# Why does a dipole or quadrupole change the second virial coefficient if its energy averages to zero?

I want to model nitrogen as hard spheres with a point quadrupole at the centre, and to compare this with hard spheres carrying a point dipole. In both cases the multipole energy vanishes when averaged over orientations, so I expected the second virial coefficient $B_2$ to keep its hard-sphere value. What is the correct result, how is it derived, and how large is the quadrupole term at 300 K?

## Answer

The quantity to be averaged is the Boltzmann factor of the energy. Its first-order term vanishes, as you noticed, but its second-order term is positive and lowers $B_2$.

### 1. Premises

- The molecules are identical, classical, rigid linear rotors in equilibrium at temperature $T$, with $\beta=1/kT$. There is no external field, and the walls do nothing but confine the centres.
- The potential energy is a sum of pair energies $u$. For centre distances $r<\sigma$, $u=+\infty$.
- For $r\ge\sigma$, $u$ is the Coulomb energy in vacuum, in SI units, of two permanent point dipoles or of two permanent point linear quadrupoles. The model contains no polarizability and no dispersion force.
- The pressure has an expansion $\beta p=\rho+B_2\rho^2+\dots$ in the number density $\rho$, whose coefficients are the large-volume limits of those in a finite container.

For charges $q_i$ at positions $z_i$ along the molecular axis, with zero total charge, the moments are defined as

$$\mu=\sum_i q_iz_i,\qquad \Theta=\sum_i q_iz_i^2 .$$

A point dipole or quadrupole is the limit in which the charges shrink to the centre with $\mu$ or $\Theta$ fixed and all other moments tending to zero. Define

$$b_0=\frac{2\pi\sigma^3}{3},\qquad L=\frac{\mu^2}{4\pi\varepsilon_0\sigma^3kT},\qquad Q=\frac{\Theta^2}{4\pi\varepsilon_0\sigma^5kT}.$$

### 2. The virial coefficient as an orientational average

Integrating over a rotor's momenta gives a constant times the solid-angle element of its axis. The constant is absorbed into the activity $z$. Let $\langle\cdots\rangle$ denote the average over two independent, uniformly distributed axes. The grand partition function in a volume $V$ is

$$\Xi=1+zV+\frac{z^2}{2}\int_V d^3r_1\int_V d^3r_2\,\langle e^{-\beta u}\rangle+\dots$$

In a finite container the integrand is bounded, so the orientations may be integrated first. Taking the logarithm gives

$$\beta p=\frac{\ln\Xi}{V}=z+\frac{I}{2}z^2+\dots,\qquad I=\frac1V\int_V d^3r_1\int_V d^3r_2\,\big(\langle e^{-\beta u}\rangle-1\big).$$

The density is $\rho=z\,\partial(\beta p)/\partial z=z+Iz^2+\dots$, so $z=\rho-I\rho^2+\dots$ and $\beta p=\rho-\tfrac12I\rho^2+\dots$. Hence $B_2=-I/2$.

Section 4 shows that the averaged integrand falls off at least as fast as $r^{-6}$. As the container grows at fixed shape, $I$ therefore tends to an integral over all separations. Inside the core the integrand is $-1$, which contributes $b_0$ to $B_2$. With $x=r/\sigma$,

$$\frac{B_2}{b_0}=1-3\int_1^\infty x^2\big(\langle e^{-\beta u}\rangle-1\big)\,dx. \tag{1}$$

### 3. The pair energies

Let $\mathbf r=r\mathbf n$ point from molecule 1 to molecule 2, and let $\mathbf e_1,\mathbf e_2$ be unit vectors along their axes. Write $c_i=\mathbf e_i\cdot\mathbf n$ and $s_i=\sqrt{1-c_i^2}$, and let $\phi$ be the difference of the two azimuths about $\mathbf n$. Then

$$c_{12}=\mathbf e_1\cdot\mathbf e_2=c_1c_2+s_1s_2\cos\phi .$$

In the average, $c_1$ and $c_2$ are uniform on $[-1,1]$ and $\phi$ is uniform on $[0,2\pi]$, all independently. In particular $\langle c^{2j}\rangle=1/(2j+1)$.

The Coulomb energy is

$$u=\frac1{4\pi\varepsilon_0}\sum_{i,j}\frac{q_iq_j}{|\mathbf r+z_j\mathbf e_2-z_i\mathbf e_1|},$$

with $i$ on molecule 1 and $j$ on molecule 2. In its Taylor series, the point limit keeps the term in $z_iz_j$ for dipoles and the term in $z_i^2z_j^2$ for quadrupoles.

**Dipoles.** The term in $z_iz_j$ gives

$$u=-\frac{\mu^2}{4\pi\varepsilon_0}(\mathbf e_1\cdot\nabla)(\mathbf e_2\cdot\nabla)\frac1r=\frac{\mu^2}{4\pi\varepsilon_0r^3}\,g,$$

$$g=c_{12}-3c_1c_2=s_1s_2\cos\phi-2c_1c_2. \tag{2}$$

**Quadrupoles.** Each second derivative carries a Taylor factor $1/2$, so

$$u=\frac{\Theta^2}{4\pi\varepsilon_0}\,\frac14(\mathbf e_2\cdot\nabla)^2(\mathbf e_1\cdot\nabla)^2\frac1r=\frac{\Theta^2}{4\pi\varepsilon_0r^5}\,h .$$

The first two derivatives give $3(\mathbf e_1\cdot\mathbf r)^2r^{-5}-r^{-3}$. For the other two, use the product rule with $(\mathbf e_2\cdot\nabla)r^{-m}=-mc_2r^{-m-1}$ and $(\mathbf e_2\cdot\nabla)^2r^{-m}=m[(m+2)c_2^2-1]r^{-m-2}$. This yields

$$h=\tfrac34\left[1-5c_1^2-5c_2^2+2c_{12}^2-20c_1c_2c_{12}+35c_1^2c_2^2\right].$$

Substituting $c_{12}$, with $2\cos^2\phi=1+\cos2\phi$ and $P_2(c)=(3c^2-1)/2$, gives

$$h=h_0+h_1\cos\phi+h_2\cos2\phi, \tag{3}$$

$$h_0=6P_2(c_1)P_2(c_2),\qquad h_1=-12s_1c_1s_2c_2,\qquad h_2=\tfrac34s_1^2s_2^2 .$$

Since $c$, $P_2(c)$, $\cos\phi$ and $\cos2\phi$ each average to zero, $\langle g\rangle=\langle h\rangle=0$.

### 4. Expansion and radial integration

Both cases have the form $\beta u=\lambda a/x^m$ outside the core, with $(\lambda,a,m)=(L,g,3)$ or $(Q,h,5)$. Because $\langle a\rangle=0$, the expansion of the averaged exponential starts at second order:

$$\langle e^{-\beta u}\rangle-1=\sum_{n=2}^\infty\frac{(-\lambda)^n\langle a^n\rangle}{n!\,x^{mn}} .$$

The function $a$ is bounded, say $|a|\le a_{\max}$. For $x\ge1$ the sum of the absolute values of the terms is then at most $e^{\lambda a_{\max}}x^{-2m}$. This proves the decay used in section 2, and by dominated convergence it allows integration term by term for every $\lambda$. With $\int_1^\infty x^{2-mn}dx=1/(mn-3)$, equation (1) becomes

$$\frac{B_2}{b_0}=1-3\sum_{n=2}^\infty\frac{(-\lambda)^n\langle a^n\rangle}{n!\,(mn-3)}. \tag{4}$$

The sign of the total effect follows from $e^{-y}\ge1-y$, which gives $\langle e^{-\beta u}\rangle\ge1$ outside the core. By (1), $B_2\le b_0$ at every temperature: attractive orientations gain more statistical weight than repulsive ones lose.

### 5. Dipolar hard spheres

Write (2) as $g=\mathbf e_2\cdot\mathbf v$ with $\mathbf v=\mathbf e_1-3c_1\mathbf n$, so that $v^2=1+3c_1^2$. At fixed $\mathbf e_1$, $g$ is $v$ times a cosine that is uniform on $[-1,1]$. All odd moments therefore vanish, and the even ones are

$$\langle g^{2j}\rangle=\frac{\langle(1+3c_1^2)^j\rangle}{2j+1}.$$

Expanding the powers gives

$$\langle g^2\rangle=\frac{1+1}{3}=\frac23,\qquad \langle g^4\rangle=\frac{1+2+\frac95}{5}=\frac{24}{25},\qquad \langle g^6\rangle=\frac{1+3+\frac{27}5+\frac{27}7}{7}=\frac{464}{245}.$$

In particular $\langle u^2\rangle=\tfrac23\,\mu^4/[(4\pi\varepsilon_0)^2r^6]$. For $m=3$ and $n=2j$, the coefficient of $L^{2j}$ in (4) is $-\langle g^{2j}\rangle/[(2j)!\,(2j-1)]$, so

$$\boxed{B_2=b_0\left[1-\frac{L^2}{3}-\frac{L^4}{75}-\frac{29L^6}{55125}-\dots\right]} \tag{5}$$

### 6. Quadrupolar hard spheres

Square and cube (3), then average over $\phi$, using $\langle\cos^2\phi\rangle=\langle\cos^22\phi\rangle=\tfrac12$ and $\langle\cos^2\phi\cos2\phi\rangle=\tfrac14$. The other products of cosines that occur average to zero, leaving

$$\langle h^2\rangle=\left\langle h_0^2+\tfrac12h_1^2+\tfrac12h_2^2\right\rangle,$$

$$\langle h^3\rangle=\left\langle h_0^3+\tfrac32h_0h_1^2+\tfrac32h_0h_2^2+\tfrac34h_1^2h_2\right\rangle .$$

Each term factorizes into two equal one-molecule averages. These follow from $s^2=1-c^2$ and $\langle c^{2j}\rangle=1/(2j+1)$:

$$\langle P_2^2\rangle=\tfrac15,\qquad\langle s^2c^2\rangle=\tfrac2{15},\qquad\langle s^4\rangle=\tfrac8{15},$$

$$\langle P_2^3\rangle=\tfrac2{35},\qquad\langle P_2s^2c^2\rangle=\tfrac2{105},\qquad\langle P_2s^4\rangle=-\tfrac{16}{105},\qquad\langle s^4c^2\rangle=\tfrac8{105}.$$

Therefore

$$\langle h^2\rangle=36\left(\tfrac15\right)^2+72\left(\tfrac2{15}\right)^2+\tfrac9{32}\left(\tfrac8{15}\right)^2=\frac{36+32+2}{25}=\frac{14}5,$$

$$\langle h^3\rangle=216\left(\tfrac2{35}\right)^2+\tfrac32\cdot6\cdot12^2\left(\tfrac2{105}\right)^2+\tfrac{81}{16}\left(\tfrac{16}{105}\right)^2+81\left(\tfrac8{105}\right)^2=\frac{432}{245}.$$

The first result means $\langle u^2\rangle=\tfrac{14}5\,\Theta^4/[(4\pi\varepsilon_0)^2r^{10}]$. For $m=5$, the coefficients of $Q^2$ and $Q^3$ in (4) are $-3\langle h^2\rangle/(2\cdot7)$ and $+3\langle h^3\rangle/(6\cdot12)$. Hence

$$\boxed{B_2=b_0\left[1-\frac35Q^2+\frac{18}{245}Q^3+R\right]} \tag{6}$$

where $R$ collects the terms of fourth and higher order. Reversing one axis changes the sign of $g$ but leaves $h$ unchanged, so the symmetry that removes the odd powers from (5) does not remove them from (6).

### 7. A bound on the remainder

For each molecule, the three numbers $P_2(c)$, $\sqrt3\,sc$ and $\tfrac{\sqrt3}{2}s^2$ have squares that sum to 1. Equation (3) is the scalar product of these two unit vectors with its terms weighted by $6$, $-4\cos\phi$ and $\cos2\phi$. The Cauchy–Schwarz inequality then gives $|h|\le6$, and so $\langle h^4\rangle\le36\langle h^2\rangle=504/5$.

Put $y=Qh/x^5$, so that $|y|\le6Q$. By Taylor's theorem, $e^{-y}$ exceeds its cubic Taylor polynomial by an amount between $0$ and $y^4e^{6Q}/24$. Inserting this in (1), with $\int_1^\infty x^{-18}dx=1/17$, gives

$$0\le-R\le\frac{3}{24\cdot17}\cdot\frac{504}{5}\,Q^4e^{6Q}=\frac{63}{85}Q^4e^{6Q}. \tag{7}$$

### 8. A model of nitrogen

Represent N₂ by a charge distribution symmetric under exchange of its two ends. Then $\mu=0$ and (6) applies. Take as assumed model parameters $\sigma=$ 0.35 nm and $|\Theta|=$ 5 × 10⁻⁴⁰ C m². The sign of $\Theta$ drops out of $Q$. The values below belong to this model, with the premises of section 1, and are not data for real nitrogen.

At $T=$ 300 K, with $N_A$ the Avogadro constant:

| Quantity | Value |
|---|---|
| Molar hard-sphere value $N_Ab_0$ | 54.077 cm³/mol |
| Reduced coupling $Q$ | 0.103 |
| Quadratic term $\tfrac35Q^2$ | 0.00640 |
| Cubic term $\tfrac{18}{245}Q^3$ | 8.09 × 10⁻⁵ |
| Bound (7) on $-R$ | 1.57 × 10⁻⁴ |

The quadratic term lowers the molar coefficient by 0.346 cm³/mol. By (6) and (7), all higher orders together change this shift by less than 2 percent, and the model's $N_AB_2$ lies between 53.727 and 53.735 cm³/mol. The quadrupole thus reduces $B_2$ by less than 1 percent of its hard-sphere value.

The plot below shows $B_2/b_0$ against the reduced coupling: the series (5) in $L$ for dipoles, and for quadrupoles the two bounds in $Q$ between which the exact result lies, namely (6) with $R=0$ and (6) with the largest $-R$ allowed by (7). Both multipoles lower $B_2$ quadratically at first, the quadrupole more strongly at equal coupling. At the value $Q=$ 0.103 of the nitrogen model at 300 K the two bounds practically coincide, and they separate only at stronger coupling, that is, at lower temperature.

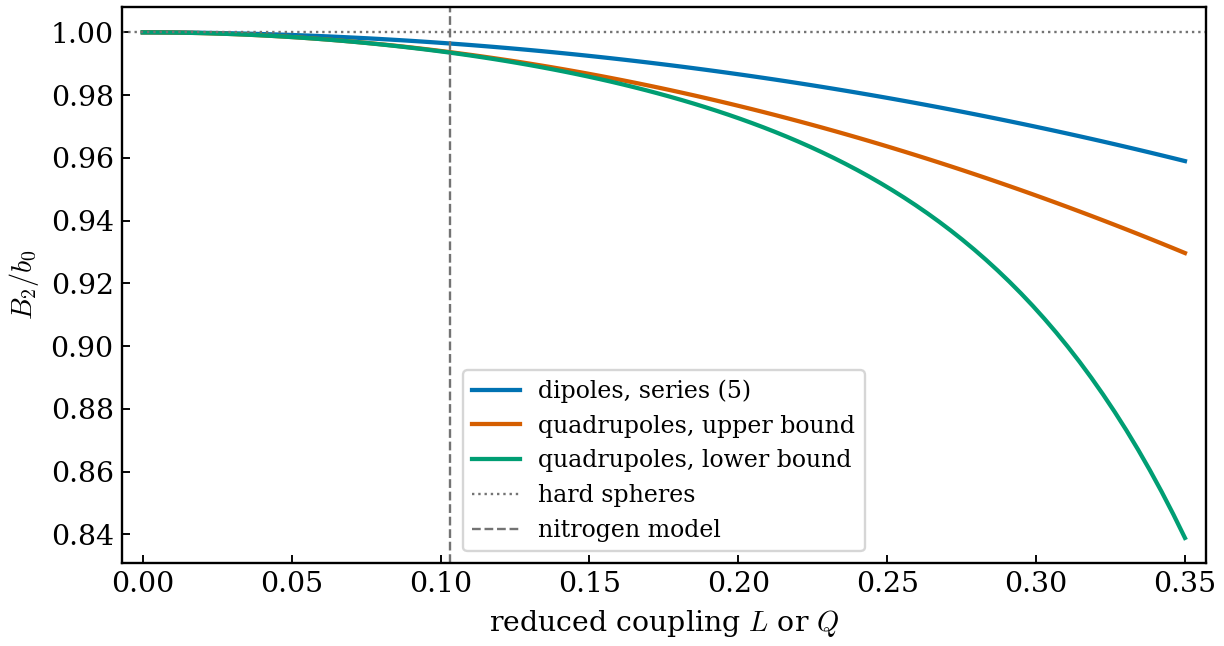

